# Appendix. Band edges, interior singularities and gaps in the recursion coefficients

## Conventions

Let $H$ be a bounded Hermitian operator and $|u_0\rangle$ a normalised orbital. The recursion method generates orthonormal vectors $|u_n\rangle$ through

$$H|u_n\rangle=a_n|u_n\rangle+b_{n+1}|u_{n+1}\rangle+b_n|u_{n-1}\rangle,\qquad n=0,1,2,\dots, \tag{1}$$

with $b_0=0$ and $b_n>0$ for $n\ge1$. The local density of states $\rho(E)=\langle u_0|\delta(E-H)|u_0\rangle$ is taken to be positive on at least one interval, so that the recursion does not terminate.

A single band of centre $E_c$ and half-width $W$ is mapped onto $[-1,1]$ by $x=(E-E_c)/W$. If $a_n$ and $b_n$ belong to the scaled band, the coefficients in energy units are $E_c+Wa_n$ and $Wb_n$. Problems 1 to 6 use the scaled variable $x$, and Problems 7 and 8 use the energy $E$.

## Problem 1. From the density to the coefficients

*Express $a_n$ and $b_n^2$ through the monic polynomials orthogonal with respect to $\rho$.*

**Solution.** Define $p_{-1}=0$, $p_0=1$ and

$$p_{n+1}(x)=(x-a_n)\,p_n(x)-b_n^2\,p_{n-1}(x). \tag{2}$$

Induction with Eq. (1) gives $p_n(H)|u_0\rangle=b_1\cdots b_n|u_n\rangle$. The orthonormality of the vectors then reads

$$\int p_m\,p_n\,\rho\,dx=h_n\delta_{mn},\qquad h_n=b_1^2\cdots b_n^2,\qquad h_0=1,$$

so the $p_n$ are the monic orthogonal polynomials of $\rho$. Write $p_n=x^n+c_nx^{n-1}+e_nx^{n-2}+\dots$, with $c_0=e_0=e_1=0$. Comparison of the powers $x^n$ and $x^{n-1}$ in Eq. (2) yields

$$a_n=c_n-c_{n+1},\qquad b_n^2=e_n-e_{n+1}-a_nc_n=\frac{h_n}{h_{n-1}}, \tag{3}$$

the second relation for $n\ge1$. A constant factor in $\rho$ changes neither the polynomials nor the ratios of their norms. Any weight $w$ proportional to $\rho$ may therefore replace it.

## Problem 2. A band with two edge exponents

*Find all coefficients for $w(x)=(1-x)^\alpha(1+x)^\beta$ on $[-1,1]$, with $\alpha,\beta>-1$. The exponent $\alpha$ belongs to the upper edge and $\beta$ to the lower edge.*

**Solution.** Put $\sigma=\alpha+\beta$ and $\tau=\beta-\alpha$, and define

$$Lp=\frac1w\frac{d}{dx}\left[(1-x^2)\,w\,\frac{dp}{dx}\right]=(1-x^2)\,p''+[\tau-(\sigma+2)x]\,p'.$$

Because $(1-x^2)w$ vanishes at both edges, integration by parts shows that $L$ is symmetric on polynomials in the scalar product with weight $w$. On a single power,

$$Lx^m=-m(m+\sigma+1)\,x^m+\tau m\,x^{m-1}+m(m-1)\,x^{m-2},$$

so $L$ does not raise the degree. It follows that $Lp_n$ is orthogonal to every polynomial of degree below $n$ and is a multiple of $p_n$. The leading power fixes the multiple: $Lp_n=-n(n+\sigma+1)p_n$, which is Jacobi's differential equation.

With the abbreviation $N=2n+\sigma$, the powers $x^{n-1}$ and $x^{n-2}$ of this equation give

$$Nc_n+\tau n=0,\qquad 2(N-1)e_n+\tau(n-1)c_n+n(n-1)=0.$$

Hence, for $n\ge1$ and $n\ge2$ respectively,

$$c_n=-\frac{\tau n}{N},\qquad e_n=\frac{n(n-1)(\tau^2-N)}{2N(N-1)}.$$

Insert these into Eq. (3), noting that $n\to n+1$ means $N\to N+2$. In $b_n^2$ the terms free of $\tau$ add up to $n(n+\sigma)/(N^2-1)$, and the terms in $\tau^2$ add up to $-\tau^2/N^2$ times the same quantity. With $4n(n+\sigma)=N^2-\sigma^2$ and $\sigma\tau=\beta^2-\alpha^2$,

$$a_n=\frac{\beta^2-\alpha^2}{N(N+2)},\qquad b_n^2=\frac{(N^2-\sigma^2)(N^2-\tau^2)}{4N^2(N^2-1)}. \tag{4}$$

The first formula holds for $n\ge1$ and the second for $n\ge2$. The two remaining coefficients follow from Eq. (3) with $c_0=e_1=0$:

$$a_0=\frac{\tau}{\sigma+2},\qquad b_1^2=\frac{4(1+\alpha)(1+\beta)}{(\sigma+2)^2(\sigma+3)}. \tag{5}$$

They agree with Eq. (4) after cancellation of a factor $\sigma$ and $\sigma+1$, respectively.

## Problem 3. The tail of the coefficients

*Expand Eq. (4) for large $n$ at fixed exponents. Find combinations of the coefficients that separate the two edges, and the exponents for which the leading corrections vanish.*

**Solution.** Since $N=2n+O(1)$, the denominator of $a_n$ is $4n^2+O(n)$. The second formula can be written as

$$b_n^2=\frac14\,\frac{(1-\sigma^2/N^2)(1-\tau^2/N^2)}{1-1/N^2}=\frac14+\frac{1-\sigma^2-\tau^2}{4N^2}+O(N^{-4}).$$

With $\sigma^2+\tau^2=2\alpha^2+2\beta^2$ the result is

$$\boxed{\;a_n=\frac{\beta^2-\alpha^2}{4n^2}+O(n^{-3}),\qquad b_n^2=\frac14+\frac{1-2\alpha^2-2\beta^2}{16n^2}+O(n^{-3}).\;} \tag{6}$$

The limits $a_n\to0$ and $b_n\to1/2$ are independent of the exponents. In energy units they are the band centre and one quarter of the full band width.

The square root of $b_n^2$ is $b_n=1/2+(1-2\alpha^2-2\beta^2)/(16n^2)+O(n^{-3})$, and therefore

$$a_n+2b_n=1+\frac{1-4\alpha^2}{8n^2}+O(n^{-3}),\qquad a_n-2b_n=-1-\frac{1-4\beta^2}{8n^2}+O(n^{-3}).$$

Each combination tends to one band edge, and its $n^{-2}$ term determines the square of the exponent at that edge. The signs of the exponents do not enter at this order.

Both $n^{-2}$ terms vanish precisely when $\alpha^2=\beta^2=1/4$. One of $\sigma^2$ and $\tau^2$ is then 0 and the other is 1, so Eq. (4) gives $a_n=0$ for $n\ge1$ and $b_n^2=1/4$ for $n\ge2$. For $\alpha=\beta=1/2$, Eq. (5) adds $a_0=0$ and $b_1^2=1/4$. For $\alpha=\beta=-1/2$ it adds $a_0=0$ and $b_1^2=1/2$.

For a square-root upper edge and a step at the lower edge, $\alpha=1/2$ and $\beta=0$, Eqs. (4) and (6) give the following values.

| | $n=5$ | $n=50$ | $n\to\infty$ |
|---|---|---|---|
| $n^2a_n$ | −0.0476 | −0.0607 | $-1/16$ |
| $n^2(b_n^2-1/4)$ | 0.0286 | 0.0309 | $1/32$ |

## Problem 4. Response to a change of the density

*Let $w=w_0(1+\epsilon f)$, where $w_0=(2/\pi)\sqrt{1-x^2}$, the function $f$ is bounded, and $|\epsilon|\sup|f|<1$. Find the changes $\delta a_n$ and $\delta b_n^2$ to first order in $\epsilon$ at fixed $n$.*

**Solution.** The weight $w_0$ has $\alpha=\beta=1/2$, so $a_n=0$ and $b_n=1/2$. With $x=\cos\varphi$, Eq. (2) is solved by

$$p_n=2^{-n}\,\frac{\sin(n+1)\varphi}{\sin\varphi},\qquad h_n=4^{-n},$$

and $w_0\,dx$ becomes $(2/\pi)\sin^2\varphi\,d\varphi$ on $[0,\pi]$.

The perturbed polynomial remains monic. Its change $\delta p_n$ thus has degree below $n$ and is orthogonal to $p_n$, which leaves

$$\frac{\delta h_n}{h_n}=\frac{\epsilon}{h_n}\int f\,p_n^2\,w_0\,dx=\frac{2\epsilon}{\pi}\int_0^\pi f\,\sin^2(n+1)\varphi\;d\varphi .$$

Next vary the condition $\int p_np_{n-1}w\,dx=0$. The component of $\delta p_n$ along $p_{n-1}$ is $\delta c_n$, and $\delta p_{n-1}$ is orthogonal to $p_n$. Hence

$$\delta c_n=-\frac{\epsilon}{h_{n-1}}\int f\,p_np_{n-1}\,w_0\,dx=-\frac{\epsilon}{\pi}\int_0^\pi f\,\sin n\varphi\,\sin(n+1)\varphi\;d\varphi .$$

By Eq. (3), $\delta a_n=\delta c_n-\delta c_{n+1}$ and $\delta b_n^2=\tfrac14(\delta h_n/h_n-\delta h_{n-1}/h_{n-1})$. The differences are reduced with

$$\sin(n+1)\varphi\,[\sin(n+2)\varphi-\sin n\varphi]=\sin\varphi\,\sin(2n+2)\varphi,$$

$$\sin^2(n+1)\varphi-\sin^2n\varphi=\sin\varphi\,\sin(2n+1)\varphi .$$

Both changes are then Fourier coefficients of one function:

$$\delta a_n=\frac{\epsilon}{\pi}S(2n+2),\qquad \delta b_n^2=\frac{\epsilon}{2\pi}S(2n+1),\qquad S(m)=\int_0^\pi f(\cos\varphi)\sin\varphi\,\sin m\varphi\;d\varphi. \tag{7}$$

## Problem 5. A singularity inside the band

*Take $f=(x-\cos\theta)^\gamma$ for $x>\cos\theta$ and $f=0$ below, with $0<\theta<\pi$ and $\gamma\ge0$. Find the large-$n$ form of the first-order changes (7).*

**Solution.** The integral $S(m)$ runs from $0$ to $\theta$. Its integrand is even in $\varphi$ and smooth at $\varphi=0$, so $S(m)$ is half the integral over $[-\theta,\theta]$, and its asymptotic expansion comes from the end points $\pm\theta$, which contribute equally. With $v=\theta-\varphi$,

$$(\cos\varphi-\cos\theta)^\gamma\sin\varphi=(\sin\theta)^{\gamma+1}\,v^\gamma\,[1+O(v)],$$

where the bracket is a smooth function of $v$. Erdélyi's end-point theorem for Fourier integrals applies to such a power times a smooth function. It gives the leading term through the integral

$$\lim_{\eta\to0^+}\int_0^\infty v^\gamma e^{-(\eta+im)v}\,dv=\frac{\Gamma(\gamma+1)}{m^{\gamma+1}}\,e^{-i\pi(\gamma+1)/2}.$$

Multiplying by $(\sin\theta)^{\gamma+1}e^{im\theta}$ and taking the imaginary part, we find

$$S(m)=-\Gamma(\gamma+1)\left(\frac{\sin\theta}{m}\right)^{\gamma+1}\cos\left(m\theta-\frac{\pi\gamma}{2}\right)+O(m^{-\gamma-2}).$$

Equation (7) now yields

$$\boxed{\begin{aligned}\delta a_n&\simeq-\frac{\epsilon\,\Gamma(\gamma+1)}{\pi}\left(\frac{\sin\theta}{2n+2}\right)^{\gamma+1}\cos\left[(2n+2)\theta-\frac{\pi\gamma}{2}\right],\\ \delta b_n^2&\simeq-\frac{\epsilon\,\Gamma(\gamma+1)}{2\pi}\left(\frac{\sin\theta}{2n+1}\right)^{\gamma+1}\cos\left[(2n+1)\theta-\frac{\pi\gamma}{2}\right].\end{aligned}} \tag{8}$$

These formulas hold for the term linear in $\epsilon$, with $n$ taken large afterwards at fixed $\theta$ and $\gamma$. The position of the singularity sets the phase, which is $2n\theta$ plus a constant. Its exponent sets the envelope $n^{-\gamma-1}$, which is $n^{-1}$ for a step and $n^{-3/2}$ for a square-root onset. For $\gamma<1$ the envelope falls more slowly than the edge terms of Eq. (6).

For $\gamma=1/2$, $\theta=\pi/3$ and $n=30$, quadrature of Eq. (7) gives $\delta b_n^2/\epsilon=$ −2.29 × 10⁻⁴, and Eq. (8) gives −2.30 × 10⁻⁴.

## Problem 6. Folding an even density

*Relate the coefficients of an even density to those of the variable $y=x^2$. Use the relation to solve $w=|x|^\nu\sqrt{1-x^2}$, with $\nu>-1$, without expanding in the strength of the singularity.*

**Solution.** For an even weight, $p_n$ has the parity of $n$. Then $c_n=0$, and all $a_n$ vanish. Applying Eq. (2) twice gives

$$x^2p_n=p_{n+2}+(b_n^2+b_{n+1}^2)\,p_n+b_{n-1}^2b_n^2\,p_{n-2}.$$

The even polynomials can be written as $p_{2k}(x)=P_k(x^2)$, and the $P_k(y)$ are monic and orthogonal with the folded weight $w(\sqrt y)/\sqrt y$. Their recursion coefficients $A_k$ and $B_k$ are therefore

$$A_k=b_{2k}^2+b_{2k+1}^2,\qquad B_k^2=b_{2k-1}^2\,b_{2k}^2. \tag{9}$$

Starting from $b_1^2=A_0$, these relations determine $b_2,b_3,\dots$ in turn.

For the given density the folded weight is $y^{(\nu-1)/2}(1-y)^{1/2}$ on $[0,1]$. The substitution $y=(1+z)/2$ turns it into the weight of Problem 2 in the variable $z$, with $\alpha=1/2$ and $\beta=(\nu-1)/2$. Denote the coefficients (4) and (5) by $\hat a_k$ and $\hat b_k$. Then $A_k=(1+\hat a_k)/2$ and $B_k=\hat b_k/2$, so that $A_0=(\nu+1)/(\nu+4)$ and, for $k\ge1$,

$$A_k=\frac12+\frac{\nu(\nu-2)}{2(4k+\nu)(4k+\nu+4)},\qquad B_k^2=\frac{2k(2k+1)(2k+\nu-1)(2k+\nu)}{(4k+\nu-2)(4k+\nu)^2(4k+\nu+2)}.$$

The expression for $B_k^2$ factorises into the two coefficients

$$b_n^2=\frac{n(n+1)}{(2n+\nu)(2n+\nu+2)}\quad(n\text{ even}),\qquad b_n^2=\frac{(n+\nu)(n+\nu+1)}{(2n+\nu)(2n+\nu+2)}\quad(n\text{ odd}).$$

They also satisfy $b_1^2=A_0$ and $b_{2k}^2+b_{2k+1}^2=A_k$, so they are the solution of Eq. (9). For large $n$,

$$b_n^2=\frac14-(-1)^n\,\frac{\nu}{4n}+O(n^{-2}). \tag{10}$$

The singular point $x=0$ corresponds to $\theta=\pi/2$, where $\cos2n\theta=(-1)^n$. The phase $2n\theta$ thus appears here at finite strength as well. The singular factor now multiplies the whole density, and its exponent $\nu$ sets the amplitude of an envelope $1/n$. In particular, a zero of the density of any finite order $\nu$ leaves an alternation that dies out.

## Problem 7. A gap

*(a) Show that the coefficients cannot both converge if the support of $\rho$ consists of two disjoint closed intervals. (b) Find their large-$n$ behaviour for*

$$\rho(E)\propto|E|\,(W^2-E^2)^\alpha\,(E^2-\Delta^2)^\beta,\qquad 0<\Delta<|E|<W, \tag{11}$$

*with $\rho=0$ elsewhere and $\alpha,\beta>-1$. This density has the gap $2\Delta$.*

**Solution.** (a) The tridiagonal matrix defined by Eq. (1) represents multiplication by $E$ in the basis of the normalised polynomials. Its essential spectrum consists of the two bands. Suppose that $a_n\to a$ and $b_n\to b$. The matrix then differs by a compact operator from the matrix with constant entries $a$ and $b$, whose spectrum is the single interval $[a-2b,a+2b]$. By Weyl's theorem a compact perturbation of a self-adjoint operator leaves the essential spectrum unchanged, which contradicts the gap. Both sequences are bounded by $\|H\|$, so at least one of them oscillates between distinct lower and upper limits.

(b) The density is even, so $a_n=0$ and Eq. (9) applies with $y=E^2$. Put

$$y=C+Rz,\qquad C=\frac{W^2+\Delta^2}{2},\qquad R=\frac{W^2-\Delta^2}{2}.$$

Folding removes the factor $|E|$ and maps the two bands onto the single band $(1-z)^\alpha(1+z)^\beta$. Thus $A_k=C+R\hat a_k$ and $B_k=R\hat b_k$, and Eq. (6) gives

$$\begin{aligned}b_{2k}^2+b_{2k+1}^2&=C+R\,\frac{\beta^2-\alpha^2}{4k^2}+O(k^{-3}),\\ b_{2k-1}^2\,b_{2k}^2&=R^2\left[\frac14+\frac{1-2\alpha^2-2\beta^2}{16k^2}\right]+O(k^{-3}).\end{aligned} \tag{12}$$

To separate even and odd coefficients, define $Q_k=(-1)^kP_k(0)$. Equation (2) at $E=0$ and the recursion of the $P_k$ at $y=0$ give

$$b_{2k+1}^2=\frac{Q_{k+1}}{Q_k},\qquad Q_{k+1}=A_kQ_k-B_k^2\,Q_{k-1}. \tag{13}$$

The coefficients of this recurrence converge, and the limiting characteristic equation $\xi^2-C\xi+R^2/4=0$ has the roots

$$\xi_\pm=\frac{C\pm W\Delta}{2}=\left(\frac{W\pm\Delta}{2}\right)^2.$$

The roots have different moduli and no $Q_k$ vanishes. Poincaré's theorem on recurrences then states that $Q_{k+1}/Q_k$ tends to one of the roots. Since $\xi_++\xi_-=C$, Eq. (12) makes $b_{2k}^2$ tend to the other. Consequently

$$\boxed{\;|b_{n+1}-b_n|\to\Delta,\qquad b_{n+1}+b_n\to W.\;} \tag{14}$$

The alternation is undamped, and its limiting size is half the gap for all $\alpha$ and $\beta$. The edge exponents appear in the $k^{-2}$ terms of Eq. (12).

## Problem 8. The dimerised chain

*A chain has one orthonormal orbital per site, zero on-site energies and nearest-neighbour hoppings that alternate between $t_1>0$ and $t_2>0$, with $t_1\ne t_2$. Find the gap and the recursion coefficients (a) from the end site of a half-infinite chain and (b) from a site of the infinite chain. (c) In case (b), find the level $n=2k+1$ at which the estimate $G_k=2(b_{2k+1}-b_{2k})$, $k\ge1$, first reaches a fraction $g$ of the gap, with $0<g<1$.*

**Solution.** The Bloch Hamiltonian of the infinite chain is a $2\times2$ matrix with zero diagonal and off-diagonal element $t_1+t_2e^{-iq}$, where $q$ is the phase per cell. Its eigenvalues obey

$$E^2=t_1^2+t_2^2+2t_1t_2\cos q .$$

The two bands fill $\Delta\le|E|\le W$, with $W=t_1+t_2$ and $\Delta=|t_1-t_2|$. In the notation of Problem 7, $C=t_1^2+t_2^2$, $R=2t_1t_2$ and $z=\cos q$.

(a) Let the first bond be $t_1$. The site orbitals themselves satisfy Eq. (1), so $a_n=0$ and the sequence $b_1,b_2,b_3,\dots$ is $t_1,t_2,t_1,\dots$. The limits (14) are attained from the first level on, and the gap between the bands is $2\Delta=2|b_1-b_2|$.

(b) Each Bloch state has equal weight on the two sites of a cell, and the energies come in pairs $\pm E$. The phase $q$ is uniformly distributed, so $z$ has the density $1/(\pi\sqrt{1-z^2})$. Within the bands this gives

$$\rho(E)=\frac{|E|}{\pi\sqrt{(W^2-E^2)(E^2-\Delta^2)}},$$

which is Eq. (11) with $\alpha=\beta=-1/2$. By Problem 3 the folded coefficients are $A_k=C$ for all $k$, $B_1^2=2t_1^2t_2^2$, and $B_k^2=t_1^2t_2^2$ for $k\ge2$.

Introduce $\lambda=|\ln(t_1/t_2)|$, so that $C=2t_1t_2\cosh\lambda$ and $W\Delta=2t_1t_2\sinh\lambda$. With $Q_0=1$ and $Q_1=C$, the recurrence (13) is solved by

$$Q_k=2(t_1t_2)^k\cosh k\lambda,\qquad k\ge1 .$$

Hence $b_1^2=t_1^2+t_2^2$, and $b_{2k+1}^2=t_1t_2\cosh[(k+1)\lambda]/\cosh k\lambda$ for $k\ge1$. The addition theorem for the hyperbolic cosine and $b_{2k}^2=C-b_{2k+1}^2$ give

$$\boxed{\;b_{2k+1}^2=\frac{C+W\Delta\tanh k\lambda}{2},\qquad b_{2k}^2=\frac{C-W\Delta\tanh k\lambda}{2},\qquad k\ge1.\;} \tag{15}$$

From $b_3$ on the odd coefficients rise to the larger hopping, while the even coefficients fall to the smaller one. Because $1-\tanh k\lambda=2/(e^{2k\lambda}+1)$, the approach is exponential, in agreement with the vanishing of the $k^{-2}$ terms of Eq. (12) at $\alpha=\beta=-1/2$. In the limit $t_1=t_2=t$ the gap closes and the coefficients become $b_1^2=2t^2$ and $b_n^2=t^2$ for $n\ge2$. These are the values of Problem 3 for inverse-square-root edges on a band of half-width $2t$.

(c) By Eq. (15) the estimate $G_k$ increases monotonically to $2\Delta$, and

$$\frac{G_k^2}{4}=C-\sqrt{C^2-W^2\Delta^2\tanh^2k\lambda}.$$

With $2C=W^2+\Delta^2$, the condition $G_k\ge2g\Delta$ becomes

$$k\ge\frac1\lambda\,\operatorname{artanh}\left[g\sqrt{1+(1-g^2)\frac{\Delta^2}{W^2}}\,\right],\qquad\lambda=2\operatorname{artanh}\frac{\Delta}{W}. \tag{16}$$

For $\Delta/W\to0$ at fixed $g$, the level $2k+1$ at which this condition is first met therefore grows as $(W/\Delta)\operatorname{artanh}g$, in inverse proportion to the gap.

Take a model chain with the assumed hoppings $t_1=$ 1.1 eV and $t_2=$ 0.9 eV. Its gap is 0.400 eV, $\lambda=$ 0.201, and a site of the infinite chain has $b_1=$ 1.42 eV. Equation (15) gives the following coefficients.

| $k$ | $b_{2k}$ (eV) | $b_{2k+1}$ (eV) | $G_k$ (eV) |
|---|---|---|---|
| 1 | 0.9851 | 1.0245 | 0.0788 |
| 2 | 0.9663 | 1.0422 | 0.1518 |
| 5 | 0.9260 | 1.0782 | 0.3046 |
| 10 | 0.9039 | 1.0968 | 0.3857 |
| 20 | 0.9001 | 1.0999 | 0.3997 |

For $g=$ 0.99, Eq. (16) is first satisfied at $k=$ 14. From a site of the infinite model chain, the estimate $G_k$ thus first reaches this fraction of the gap at $n=$ 29 , whereas from the end site $2|b_1-b_2|$ is already the whole gap.

The plot below shows the coefficients (15) from a site of the infinite chain with $t_1=$ 1.1 eV and $t_2=$ 0.9 eV, drawn as smooth curves through their values at integer $k$. The odd coefficients rise to $t_1$ and the even ones fall to $t_2$, the two values between which the coefficients from the end site alternate from the start. The distance between the curves is $G_k/2$, and the vertical line marks $k=$ 14, the first integer at which it exceeds the fraction $g=$ 0.99 of its limit $\Delta$.

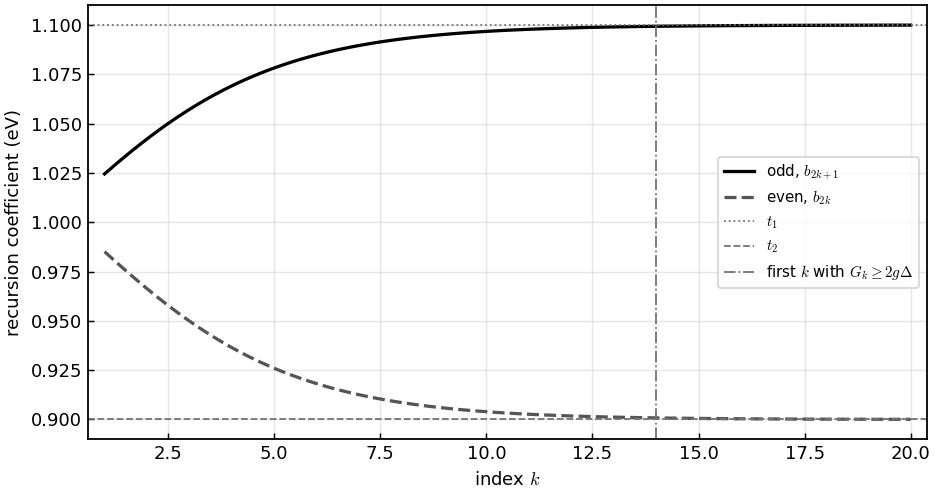

